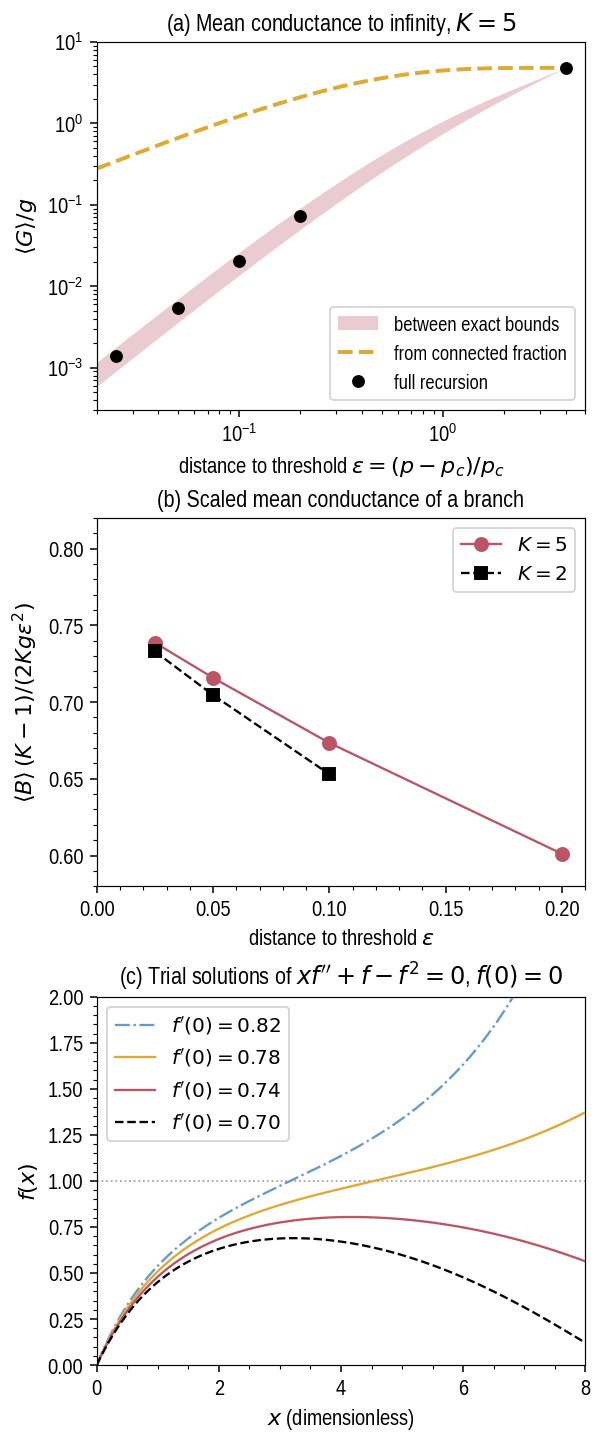

The two solid curves in panel (c) start almost together, then part: one turns over below the dotted line, the other crosses it and keeps climbing. Between their initial slopes lies a number $c$ that sets the conductance of a barely percolating tree.

The tree is a Bethe lattice, loop-free, with $K+1$ bonds per site. Each bond has conductance $g$ with probability $p$ and is otherwise absent; the threshold is $p_c=1/K$. Let $B$ be the conductance to infinity through a site's $K$ forward bonds, and $b=B/(\varepsilon g)$. Close to threshold, $f(x)=1-\langle e^{-xb}\rangle_+$, averaged over conducting branches only, obeys the equation above panel (c). Such an $f$ must rise steadily to 1 and stay there, so only one slope is allowed: $c=f'(0)=\langle b\rangle_+$.

Panel (b) narrows the bracket. Its points come from iterating the full conductance distribution, and their ordinate tends to $c$ as $\varepsilon\to0$. Prolong the line through the two leftmost circles to the vertical axis: it arrives near 0.76, between the two solid-curve slopes.

**Prediction: change $K$ from 5 to 3, keeping $g$ and the plotted values of $\varepsilon$.**

**Panel (c)** stays as it is, because $K$ does not appear in the equation. The hidden parameter is still $c$.

**Panel (b)** gains a third sequence with the same intercept, running between the squares and the circles. Its place can be fixed more closely. In the first correction beyond the limiting equation, $K$ enters only through triples of conducting branches meeting at a site, with weight proportional to $(K-2)/(K-1)$. This is 0 for $K=2$, 1/2 for $K=3$ and 3/4 for $K=5$. The new points should therefore lie about two thirds of the way up from square to circle. At $\varepsilon=0.05$, read the two markers and apply that fraction: the result should be close to 0.712.

**Panel (a)** keeps its limiting slope of two decades per decade, but the points at small $\varepsilon$ move up. Through all $K+1$ bonds,

$$\frac{\langle G\rangle}{g}\simeq\frac{2(K+1)}{K-1}\,c\,\varepsilon^2 ,$$

so the prefactor goes from $3c$ to $4c$. That is a rise by 4/3, or about an eighth of a decade. The right-hand end moves too. With every bond present, $\varepsilon=K-1=2$ and $\langle G\rangle/g=(K^2-1)/K=8/3$, so the last black point shifts left and down, yet lands above the present shaded band at that $\varepsilon$.

A recursion run at $K=3$ would test all this. The sharpest check is the two-thirds position in panel (b), which should hold better as $\varepsilon$ shrinks. A three-dimensional network is no substitute: its loops change the exponent itself.